# Critical divergence of $1/T_1$ at a magnetic transition

The spin–lattice relaxation rate of a nucleus is a sum over wave vectors of the fluctuation spectrum of the electron spins, taken at the nuclear Larmor frequency. Near a continuous transition the modes close to the ordering wave vector become both large and slow. If the hyperfine field of the ordering mode has a component transverse to the applied field, and the exponent $x$ of Section 5 is positive, their contribution grows as a power of the correlation length as long as the relaxation rate of the slowest mode is large compared with the Larmor frequency.

## 1. Premises and conventions

$N$ dimensionless electron spins $\mathbf S_j$ occupy the sites $\mathbf r_j$ of a square ($d=2$) or simple cubic ($d=3$) lattice with periodic boundaries. The lattice spacing is the unit of length, so wave vectors and the correlation length are pure numbers. Frequencies are angular frequencies.

The spins order antiferromagnetically at $T_c>0$ with wave vector $\mathbf Q=(\pi,\dots,\pi)$. We work just above the transition and write

$$\epsilon=\frac{T-T_c}{T_c},\qquad 0<\epsilon\ll1,\qquad \mathbf k=\mathbf q-\mathbf Q .$$

**P1 (electrons).** The electron spins are in thermal equilibrium. Their Hamiltonian is invariant under lattice translations, under inversion, and under rotation of all spins by $\pi$ about each of three orthogonal axes. One of these is an easy axis. The spin component along it, written $S_j$, becomes critical. The other two components contribute a nuclear relaxation rate that stays bounded at $T_c$. The action of the applied field on the electrons is left out.

**P2 (nucleus).** A nuclear spin $I=1/2$ has Larmor frequency $\omega_0>0$ in a static field along $Z$, which makes an angle $\theta$ with the easy axis. Its hyperfine coupling is isotropic and of finite range:

$$H_n=-\hbar\omega_0I_Z+\hbar\sum_jA_j\,\mathbf I\cdot\mathbf S_j .$$

The $A_j$ are real, have the dimension of frequency and do not depend on temperature.

**P3 (weak coupling).** The hyperfine term is treated in lowest order, by Fermi's golden rule. The nuclear relaxation rates are taken to be small compared with $\omega_0$ and with the slowest electronic relaxation rate.

**P4 (small nuclear quantum).** $\hbar\omega_0\ll k_BT$.

Two further premises, on the dynamics (P5) and on scaling (P6), are stated in Section 5.

## 2. The rate as a spectral density

By P1 the mean spin vanishes above $T_c$. Correlations between different spin components vanish too: a rotation by $\pi$ about the axis of one component keeps that component and reverses the other. The three components therefore contribute additively to the rate, and we follow the critical one.

Define the hyperfine field of the critical component, in frequency units:

$$h=\sum_jA_jS_j .$$

It couples to the nuclear spin component along the easy axis. Choose $X$ perpendicular to $Z$, in the plane of $Z$ and the easy axis, so that this component is $I_Z\cos\theta-I_X\sin\theta$. The perturbation is

$$V=\hbar h\,(I_Z\cos\theta-I_X\sin\theta).$$

The $I_Z$ term is diagonal in the nuclear states $|\pm\rangle$ and causes no transition. The $I_X$ term has $|\langle-|I_X|+\rangle|^2=1/4$.

Let $|m\rangle$ be the electronic eigenstates, with energies $E_m$ and Boltzmann weights $p_m$. The spectral density of $h$ is

$$G(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle h(t)h(0)\rangle=2\pi\sum_{m,n}p_m|\langle n|h|m\rangle|^2\,\delta\!\left(\omega-\frac{E_n-E_m}{\hbar}\right).$$

The second form follows on inserting a complete set of states between the two operators.

The state $|+\rangle$ is the lower nuclear level. In the transition $-\to+$ the electrons gain the energy $\hbar\omega_0$, and the golden rule gives

$$W_\downarrow=\frac{2\pi}{\hbar}\,\frac{\hbar^2\sin^2\theta}{4}\sum_{m,n}p_m|\langle n|h|m\rangle|^2\,\delta(E_n-E_m-\hbar\omega_0)=\frac{\sin^2\theta}{4}\,G(\omega_0).$$

In the reverse transition the electrons lose this energy, so $W_\uparrow=\tfrac14\sin^2\theta\,G(-\omega_0)$.

The nuclear populations obey $\dot n_+=-W_\uparrow n_++W_\downarrow n_-$ with $n_++n_-=1$. Eliminating $n_-$ gives $\dot n_+=-(W_\uparrow+W_\downarrow)n_++W_\downarrow$. The polarization thus approaches equilibrium as a single exponential, with rate

$$\frac1{T_1}=W_\uparrow+W_\downarrow=\frac{\sin^2\theta}{4}\left[G(\omega_0)+G(-\omega_0)\right].\tag{1}$$

For $\theta=0$ the critical component drops out of (1). From here on $\sin\theta\ne0$.

## 3. The rate in terms of the susceptibility

Introduce Fourier components and the hyperfine form factor:

$$S_{\mathbf q}=\frac1{\sqrt N}\sum_je^{-i\mathbf q\cdot\mathbf r_j}S_j,\qquad A_{\mathbf q}=\sum_jA_je^{i\mathbf q\cdot\mathbf r_j}.$$

Then $h=N^{-1/2}\sum_{\mathbf q}A_{\mathbf q}S_{\mathbf q}$. Translation invariance correlates $S_{\mathbf q}$ with $S_{-\mathbf q}$ and with no other mode, and $A_{-\mathbf q}=A_{\mathbf q}^*$. Hence

$$G(\omega)=\frac1N\sum_{\mathbf q}|A_{\mathbf q}|^2C(\mathbf q,\omega),\qquad C(\mathbf q,\omega)=\int dt\,e^{i\omega t}\langle S_{\mathbf q}(t)S_{-\mathbf q}(0)\rangle .$$

Define the susceptibility through a perturbation $-\sum_jb_jS_j$, in which $b_j$ is an energy. For $b_{\mathbf q}\propto e^{-i\omega t}$ the linear response is $\langle S_{\mathbf q}\rangle=\chi(\mathbf q,\omega)\,b_{\mathbf q}$. Thus $\chi=\chi'+i\chi''$ is an inverse energy.

For a system in equilibrium the fluctuation–dissipation theorem states

$$C(\mathbf q,\omega)=\frac{2\hbar\,\chi''(\mathbf q,\omega)}{1-e^{-\hbar\omega/k_BT}} .$$

With inversion symmetry $\chi''$ is odd in $\omega$ at fixed $\mathbf q$. Adding the two signs of the frequency gives

$$C(\mathbf q,\omega)+C(\mathbf q,-\omega)=2\hbar\coth\!\left(\frac{\hbar\omega}{2k_BT}\right)\chi''(\mathbf q,\omega).$$

By P4 the hyperbolic cotangent at $\omega_0$ is replaced by $2k_BT/\hbar\omega_0$, and the right side becomes $4k_BT\chi''/\omega_0$. Insert this in (1) and let $N\to\infty$:

$$\frac1{T_1}=\sin^2\theta\;k_BT\int_{\rm BZ}\frac{d^dq}{(2\pi)^d}\,|A_{\mathbf q}|^2\,\frac{\chi''(\mathbf q,\omega_0)}{\omega_0}.\tag{2}$$

The integral runs over the Brillouin zone. Equation (2) separates the nuclear site, contained in $|A_{\mathbf q}|^2$, from the magnet, contained in $\chi''$.

## 4. Two nuclear sites

Because the $A_j$ are real, $|A_{\mathbf q}|^2$ is even in $\mathbf q$. Because $2\mathbf Q$ is a reciprocal lattice vector, it is also even in $\mathbf k$. Therefore

$$|A_{\mathbf Q+\mathbf k}|^2=|A_{\mathbf Q}|^2+O(k^2).$$

**Top site.** The nucleus couples to a single spin with strength $A$. Then $|A_{\mathbf q}|^2=A^2$ throughout the zone.

**Bridge site.** The nucleus lies midway between two neighbours along lattice direction 1 and couples to each with strength $A$. Then

$$|A_{\mathbf q}|^2=A^2\left|1+e^{iq_1}\right|^2=A^2\left(2\sin\frac{k_1}{2}\right)^2\simeq A^2k_1^2\qquad(k\ll1).\tag{3}$$

The fields of two antiparallel neighbours cancel at the bridge site, so $A_{\mathbf Q}=0$.

## 5. Dynamic scaling

### Premises

**P5 (relaxational dynamics).** Each mode relaxes at a single rate $\Gamma(\mathbf q)$:

$$\chi(\mathbf q,\omega)=\frac{\chi(\mathbf q)}{1-i\omega/\Gamma(\mathbf q)} .$$

Here $\chi(\mathbf q)$ is the static susceptibility. The imaginary part gives

$$\frac{\chi''(\mathbf q,\omega)}{\omega}=\frac{\chi(\mathbf q)\,\Gamma(\mathbf q)}{\Gamma(\mathbf q)^2+\omega^2}\;\longrightarrow\;\frac{\chi(\mathbf q)}{\Gamma(\mathbf q)}\qquad(\omega\to0).\tag{4}$$

**P6 (scaling).** There is one diverging length, $\xi=\xi_0\epsilon^{-\nu}$ with $\nu>0$. For $k$ below a fixed cutoff $\Lambda$,

$$\chi(\mathbf q)=\chi_*\,\xi^{2-\eta}f(k\xi),\qquad \Gamma(\mathbf q)=\Gamma_*\,\xi^{-z}g(k\xi).\tag{5}$$

The amplitudes $\chi_*$ and $\Gamma_*$ are constants, and $z>0$. The functions $f$ and $g$ are continuous and positive, with $f(0)=g(0)=1$ and $g\ge1$. At fixed $k\neq0$ both $\chi$ and $\Gamma$ have finite, nonzero limits at $T_c$. For $k>\Lambda$ the ratio $\chi/\Gamma$ stays bounded.

The limits at fixed $k$ exist if $\xi$ cancels from (5) as $\xi\to\infty$. This fixes the behaviour at large $y=k\xi$:

$$f(y)\simeq f_\infty\,y^{-(2-\eta)},\qquad g(y)\simeq g_\infty\,y^{z}.\tag{6}$$

Since $g\ge1$, the slowest mode is the one at $\mathbf Q$. Its rate and the reduced Larmor frequency are

$$\Gamma_Q=\Gamma_*\xi^{-z},\qquad \Omega=\frac{\omega_0}{\Gamma_Q}=\frac{\omega_0\,\xi^z}{\Gamma_*}.$$

### Reduction of the integral

Take the top site and split the zone at $k=\Lambda$. The outer part is bounded by P6. Together with the noncritical components of P1 it forms a bounded background $r$.

In the inner part the integrand depends on the modulus $k$ alone. The angular integral turns $d^dk/(2\pi)^d$ into $K_dk^{d-1}dk$, with $K_2=1/2\pi$ and $K_3=1/2\pi^2$. From (4) and (5),

$$\frac{\chi''}{\omega_0}=\frac{\chi_*}{\Gamma_*}\,\xi^{2-\eta+z}\,\frac{fg}{g^2+\Omega^2}.$$

The substitution $y=k\xi$ gives $k^{d-1}dk=\xi^{-d}y^{d-1}dy$. Replace $T$ by $T_c$ in the prefactor of (2), which drops a factor $1+\epsilon$. Then

$$\frac1{T_1}=R\,K_d\,\xi^{x}\int_0^{\Lambda\xi}dy\;y^{d-1}\frac{f\,g}{g^2+\Omega^2}+r,\tag{7}$$

where

$$x=z+2-d-\eta,\qquad R=\sin^2\theta\;\frac{k_BT_c\,A^2\chi_*}{\Gamma_*}.$$

The constant $R$ has the dimension of a rate.

### The exponent

Suppose $\Omega\ll1$. Since $g\ge1$, the integrand of (7) lies between $y^{d-1}f/g$ and $(1+\Omega^2)^{-1}$ times that value. Setting $\Omega=0$ therefore changes the integral by a relative amount of at most $\Omega^2$.

At small $y$ the integrand behaves as $y^{d-1}$, which is integrable. At large $y$, by (6),

$$y^{d-1}\frac fg\simeq\frac{f_\infty}{g_\infty}\,y^{\,d-1-(2-\eta)-z}=\frac{f_\infty}{g_\infty}\,y^{-1-x}.$$

The sign of $x$ decides between three cases as $\xi\to\infty$.

- For $x>0$ the integral converges, and the rate grows as $\xi^x$.
- For $x=0$ the integral grows as $\ln(\Lambda\xi)$, and so does the rate.
- For $x<0$ the integral grows as $(\Lambda\xi)^{-x}$. This cancels the prefactor $\xi^x$, and the rate stays finite.

For $x>0$ the growing term outweighs the bounded background, and

$$\boxed{\;\frac1{T_1}\propto\xi^{\,z+2-d-\eta}\propto\epsilon^{-\nu(z+2-d-\eta)}\;}\tag{8}$$

Each part of the exponent has its own origin. A critical mode has susceptibility of order $\xi^{2-\eta}$ and lifetime of order $\xi^z$. The critical modes, those with $k\lesssim1/\xi$, fill a fraction of order $\xi^{-d}$ of the zone.

The static exponents do not determine (8) without $z$. For instance, the square-lattice Ising values $\nu=1$ and $\eta=1/4$ give $1/T_1\propto\epsilon^{-(z-1/4)}$ in $d=2$, with $z$ to be supplied by the dynamics.

### Effect of the form factor

At the bridge site the angular average of (3) is $A^2k^2/d=A^2y^2/(d\,\xi^2)$. The prefactor in (7) loses two powers of $\xi$, and the integrand gains two powers of $y$. The three cases above then apply with $x$ replaced by

$$x-2=z-d-\eta .\tag{9}$$

The same count covers any site with $A_{\mathbf Q}\ne0$. The $O(k^2)$ term of its form factor contributes with exponent $x-2$ and is outweighed by the constant term. Equation (8) therefore holds for such a site, with $A$ replaced by $|A_{\mathbf Q}|$ in $R$.

The conditions for (8) are P1–P6, $\sin\theta\ne0$, $A_{\mathbf Q}\neq0$, $x>0$, $\Lambda\xi\gg1$ and $\omega_0\ll\Gamma_Q$, with the critical term large compared with $r$.

## 6. Van Hove theory

### The model

Van Hove theory supplies $f$, $g$ and the exponents from two assumptions.

First, the free energy is quadratic in the modes near $\mathbf Q$:

$$F=\sum_{\mathbf q}\left[\tfrac12E_0(\kappa^2+k^2)\,S_{\mathbf q}S_{-\mathbf q}-b_{\mathbf q}S_{-\mathbf q}\right],\qquad \kappa^2=\frac1{\xi^2}=\frac{\epsilon}{\xi_0^2}.$$

The stiffness $E_0$ is a constant energy. The coefficient $\kappa^2$ vanishes linearly at $T_c$, which means $\nu=1/2$.

Second, the mean amplitude of each mode moves down the gradient of $F$ with a kinetic coefficient $L$:

$$\frac{dS_{\mathbf q}}{dt}=-L\frac{\partial F}{\partial S_{-\mathbf q}}=-L\left[E_0(\kappa^2+k^2)S_{\mathbf q}-b_{\mathbf q}\right].$$

The staggered magnetization is taken to be nonconserved, so $L$ need not vanish at $k=0$. It is taken independent of $k$ and of $T$.

For a drive proportional to $e^{-i\omega t}$ the equation of motion gives $\chi(\mathbf q,\omega)=L/[LE_0(\kappa^2+k^2)-i\omega]$. This has the form P5, with

$$\chi(\mathbf q)=\frac1{E_0(\kappa^2+k^2)},\qquad \Gamma(\mathbf q)=D(\kappa^2+k^2),\qquad D=LE_0 .\tag{10}$$

Thus $\Gamma=L/\chi$: a mode slows down in proportion as its susceptibility grows. Comparison with (5) gives

$$\eta=0,\quad z=2,\quad f=\frac1{1+y^2},\quad g=1+y^2,\quad \chi_*=\frac1{E_0},\quad \Gamma_*=D .$$

Hence $x=4-d$ and $f_\infty=g_\infty=1$.

### The rate

Write $w=\omega_0/D$, so that $\Omega=w\xi^2$. Insert (10) and (4) in (2). The critical part of the top-site rate is

$$\frac1{T_1}=R\,I_d,\qquad I_d=K_d\int_0^\infty\frac{k^{d-1}\,dk}{(\kappa^2+k^2)^2+w^2},\qquad R=\sin^2\theta\,\frac{k_BT_cA^2}{E_0D}.\tag{11}$$

The upper limit has been moved from $\Lambda$ to infinity. The added part is less than $K_d\int_\Lambda^\infty k^{d-5}dk$, which is $1/(4\pi\Lambda^2)$ for $d=2$ and $1/(2\pi^2\Lambda)$ for $d=3$. It is bounded and is absorbed in the background.

Set $w=0$ and $y=k\xi$. For $d=3$ the substitution $y=\tan\varphi$ gives

$$\int_0^\infty\frac{y^2\,dy}{(1+y^2)^2}=\int_0^{\pi/2}\sin^2\varphi\,d\varphi=\frac\pi4 .$$

For $d=2$ the integrand $y/(1+y^2)^2$ has the antiderivative $-1/[2(1+y^2)]$, and the integral is $1/2$. Therefore

$$d=3:\quad\frac1{T_1}=\frac{R\,\xi}{8\pi}=\frac{R\,\xi_0}{8\pi}\,\epsilon^{-1/2},\tag{12}$$

$$d=2:\quad\frac1{T_1}=\frac{R\,\xi^2}{4\pi}=\frac{R\,\xi_0^2}{4\pi}\,\epsilon^{-1}.\tag{13}$$

Both agree with (8). At the bridge site the exponent (9) equals $2-d$. The rate there stays finite in $d=3$ and grows logarithmically in $d=2$.

## 7. Saturation at finite Larmor frequency

### General scaling form

At fixed $\omega_0$ the ratio $\Omega$ grows as $\xi^z$, so the condition $\Omega\ll1$ ends before $T_c$ is reached. For $x>0$ the upper limit in (7) can be moved to infinity, since the tail $y^{-1-x}$ adds a bounded term. The critical part of the rate becomes

$$\frac1{T_1}=R\,K_d\,\xi^x\,\Phi(\Omega),\qquad \Phi(\Omega)=\int_0^\infty dy\;y^{d-1}\frac{fg}{g^2+\Omega^2}.$$

Let $\Omega\gg1$ and $0<x<2z$. Any fixed range of $y$ contributes a term of order $\Omega^{-2}$. At large $y$ use (6), together with $d-2+\eta=z-x$, and substitute $s=g_\infty y^z/\Omega$:

$$\Phi\simeq\int_0^\infty\frac{f_\infty g_\infty\,y^{2z-x-1}\,dy}{g_\infty^2y^{2z}+\Omega^2}=\frac{f_\infty\,g_\infty^{x/z-1}}{z}\;\Omega^{-x/z}\int_0^\infty\frac{s^{1-x/z}}{1+s^2}\,ds .$$

For $0<x<2z$ the last integral converges. It is a beta integral with the value $\pi/[2\sin(\pi x/2z)]$. In the same range $\Omega^{-x/z}$ outweighs $\Omega^{-2}$, which justifies the use of (6).

Now $\xi^x\Omega^{-x/z}=(\Gamma_*/\omega_0)^{x/z}$, so the correlation length cancels. The rate levels off at

$$\left(\frac1{T_1}\right)_{\rm sat}=R\,K_d\,\frac{\pi f_\infty\,g_\infty^{x/z-1}}{2z\sin(\pi x/2z)}\left(\frac{\Gamma_*}{\omega_0}\right)^{x/z}.\tag{14}$$

The power law (8) crosses over to this plateau at $\Omega\sim1$. Define the crossover by $\Gamma_Q=\omega_0$:

$$\xi_\omega=\left(\frac{\Gamma_*}{\omega_0}\right)^{1/z},\qquad \epsilon_\omega=\left(\frac{\xi_0}{\xi_\omega}\right)^{1/\nu}.\tag{15}$$

Up to a numerical factor, (14) is the power law evaluated at $\xi=\xi_\omega$. The rate is independent of $\omega_0$ for $\epsilon\gg\epsilon_\omega$ and proportional to $\omega_0^{-x/z}$ for $\epsilon\ll\epsilon_\omega$. With P3, the plateau is established in the window $1/T_1\ll\Gamma_Q\ll\omega_0$.

### Van Hove theory, $d=3$

Put $\mu^2=\kappa^2-iw$ with $\operatorname{Re}\mu>0$. Then

$$\frac{k^2}{(\kappa^2+k^2)^2+w^2}=\frac1w\operatorname{Im}\frac{k^2}{k^2+\mu^2}=-\frac1w\operatorname{Im}\frac{\mu^2}{k^2+\mu^2}.$$

Since $\int_0^\infty\mu^2dk/(k^2+\mu^2)=\pi\mu/2$, equation (11) gives $I_3=-\operatorname{Im}\mu/(4\pi w)$. The imaginary part of $\mu^2$ yields $w=-2\operatorname{Re}\mu\operatorname{Im}\mu$, so $I_3=1/(8\pi\operatorname{Re}\mu)$. Finally $(\operatorname{Re}\mu)^2=(|\mu^2|+\kappa^2)/2$, and

$$\frac1{T_1}=\frac{R\,\xi}{8\pi}\left[\frac{2}{1+\sqrt{1+\Omega^2}}\right]^{1/2}.\tag{16}$$

For $\Omega\to0$ this is (12). For $\Omega\to\infty$ it tends to $R/(4\pi\sqrt{2w})$, which is (14) with $x=1$ and $z=2$.

### Van Hove theory, $d=2$, top site

Put $u=k^2$ in (11):

$$I_2=\frac1{4\pi}\int_0^\infty\frac{du}{(\kappa^2+u)^2+w^2}=\frac1{4\pi w}\left[\frac\pi2-\arctan\frac{\kappa^2}{w}\right].$$

The bracket equals $\arctan\Omega$, so

$$\frac1{T_1}=\frac{R}{4\pi w}\arctan\Omega=\frac{R\,\xi^2}{4\pi}\,\frac{\arctan\Omega}{\Omega}.\tag{17}$$

For $\Omega\to0$ this is (13). As $\epsilon$ decreases, the rate rises monotonically towards

$$\left(\frac1{T_1}\right)_{\rm sat}=\frac{R}{8w}=\sin^2\theta\;\frac{k_BT_c\,A^2}{8E_0\,\omega_0},\tag{18}$$

which is (14) with $x=z=2$. The kinetic constant $D$ has cancelled from the plateau. It remains in the crossover, $\epsilon_\omega=\xi_0^2\omega_0/D$. There $\arctan\Omega=\pi/4$, and the rate is half of (18).

Because $\Omega=\epsilon_\omega/\epsilon$, the local exponent of (17) is

$$n=-\frac{d\ln(1/T_1)}{d\ln\epsilon}=\frac{\Omega}{(1+\Omega^2)\arctan\Omega}.\tag{19}$$

It tends to 1 for $\Omega\to0$, equals $2/\pi$ at the crossover and tends to 0 for $\Omega\to\infty$.

### Van Hove theory, $d=2$, bridge site

Use the quadratic form of (3), whose angular average is $A^2u/2$, over the disc $k<\Lambda$. The cutoff has to be kept, because the integrand now falls off as $1/u$:

$$\frac1{T_1}=\frac R{8\pi}\int_0^{\Lambda^2}\frac{u\,du}{(\kappa^2+u)^2+w^2}.$$

Write the numerator as $(\kappa^2+u)-\kappa^2$. The first term integrates to a logarithm and the second to an arctangent:

$$\frac1{T_1}=\frac R{8\pi}\left[\frac12\ln\frac{(\kappa^2+\Lambda^2)^2+w^2}{\kappa^4+w^2}-\frac{\kappa^2}{w}\left(\arctan\frac{\kappa^2+\Lambda^2}{w}-\arctan\frac{\kappa^2}{w}\right)\right].\tag{20}$$

For $w\ll\kappa^2\ll\Lambda^2$ the bracket reduces to $\ln(\Lambda^2\xi^2)-1$. Each tenfold decrease of $\epsilon$ then adds $R\ln10/(8\pi)$ to the rate, whatever the value of $\Lambda$. For $\kappa\to0$ the rate levels off at

$$\left(\frac1{T_1}\right)_{\rm sat}=\frac{R}{16\pi}\ln\!\left(1+\frac{\Lambda^4}{w^2}\right).\tag{21}$$

## 8. Numerical illustration: $^{19}$F in a model layer for K$_2$MnF$_4$

Represent the two-dimensional antiferromagnet by independent square layers of manganese spins, with the easy axis normal to the layers. Place a fluorine nucleus, the spin $1/2$ of P2, at a top site or at a bridge site. The spins follow the van Hove model (10) with $d=2$. This structure and the parameters below are assumed, so the exponents and rates are those of the model and not of the compound.

| Assumed parameter | Value |
|---|---|
| Transition temperature $T_c$ | 40 K |
| Stiffness $E_0/k_B$ | 10 K |
| Length amplitude $\xi_0$ | 0.5 lattice spacings |
| Kinetic constant $D$ | 10¹² s⁻¹ |
| Hyperfine coupling $A/2\pi$, both sites | 5 MHz |
| Cutoff $\Lambda^2$ (disc with the area of the zone) | 12.6 |

The field lies in the layer, $\theta=\pi/2$, and the Larmor frequency $\omega_0/2\pi$ is 100 MHz.

**Scales.** Equation (11) gives $R$ = 3950 s⁻¹ and $w$ = 6.28 × 10⁻⁴. By (15) the slowest mode reaches the Larmor frequency at $\xi_\omega$ = 39.9 lattice spacings. This corresponds to $\epsilon_\omega$ = 1.57 × 10⁻⁴, or $T-T_c$ = 6.28 mK.

**Rates.** The table lists the critical contribution without the background $r$. All rates are in s⁻¹.

| $\epsilon$ | $\xi$ | $\Omega$ | Power law (13) | Top site (17) | $n$ (19) | Bridge site (20) |
|---|---|---|---|---|---|---|
| 0.01 | 5 | 0.0157 | 7850 | 7850 | 1.000 | 747 |
| 0.001 | 15.8 | 0.157 | 7.85 × 10⁴ | 7.79 × 10⁴ | 0.984 | 1110 |
| 0.0001 | 50 | 1.57 | 7.85 × 10⁵ | 5.02 × 10⁵ | 0.451 | 1430 |
| 0.00001 | 158 | 15.7 | 7.85 × 10⁶ | 7.54 × 10⁵ | 0.042 | 1540 |

**Premises.** The ratio $\hbar\omega_0/k_BT_c$ is 1.2 × 10⁻⁴, so P4 is met. The conditions of P3 are tightest at the top site in the last row. There $1/T_1$ is 0.019 times $\Gamma_Q$ and 0.0012 times $\omega_0$, so both are met. The infinite upper limit in (17) adds less than 25 s⁻¹, which is below one percent of every top-site entry.

How far does the rate at each site follow the power law as $T_c$ is approached? The figure shows the critical part of $1/T_1$ against $\epsilon$ for the assumed parameters at $\omega_0/2\pi$ = 100 MHz: the top site follows the $\epsilon^{-1}$ law (13) for $\epsilon\gg\epsilon_\omega$, bends away near $\epsilon_\omega$ = 1.57 × 10⁻⁴ and levels off at 7.85 × 10⁵ s⁻¹. The bridge site, where $A_{\mathbf Q}=0$, never follows this law; its rate grows only logarithmically and levels off in the same range of $\epsilon$, at 1560 s⁻¹.

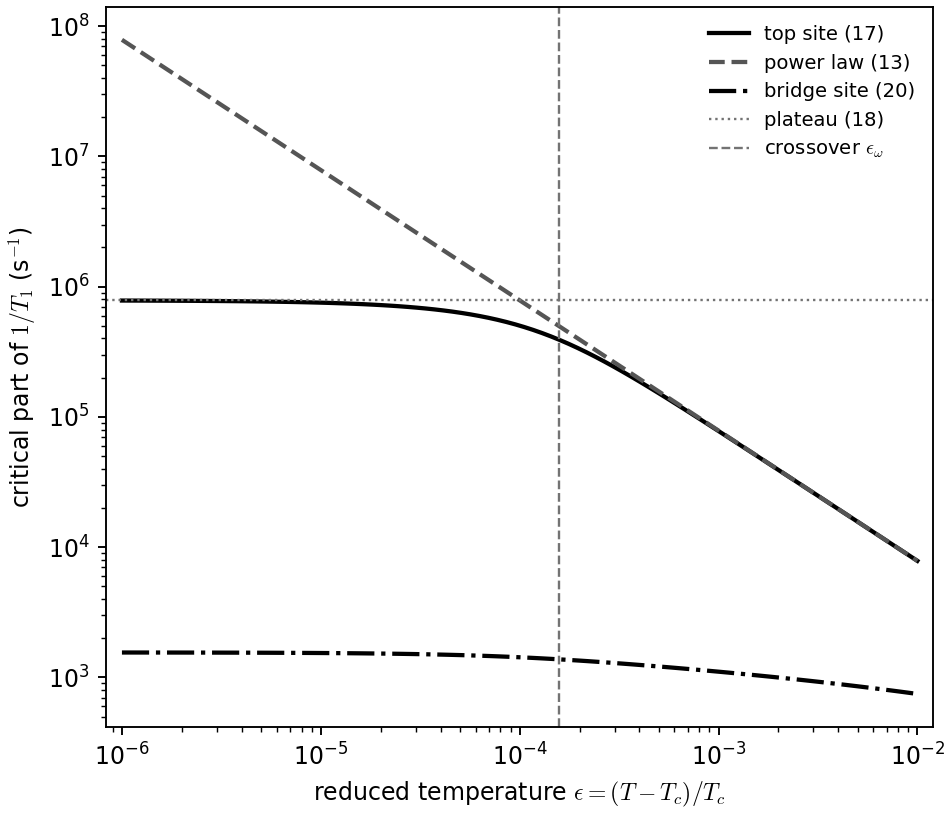

**Top site.** Between the first two rows the rate grows by a factor 9.92, close to the factor 10 of the $\epsilon^{-1}$ law. Between the last two rows, where $\Gamma_Q<\omega_0$, it grows by a factor 1.50. The plateau (18) is 7.85 × 10⁵ s⁻¹, and the last row has reached 96.0 percent of it.

**Bridge site.** Between the first two rows the rate increases by 360 s⁻¹, close to the logarithmic step $R\ln10/(8\pi)$ = 362 s⁻¹. The plateau (21) is 1560 s⁻¹. With the same coupling $A$ and the same spin fluctuations, the zero of the form factor at $\mathbf Q$ lowers the plateau by a factor 505.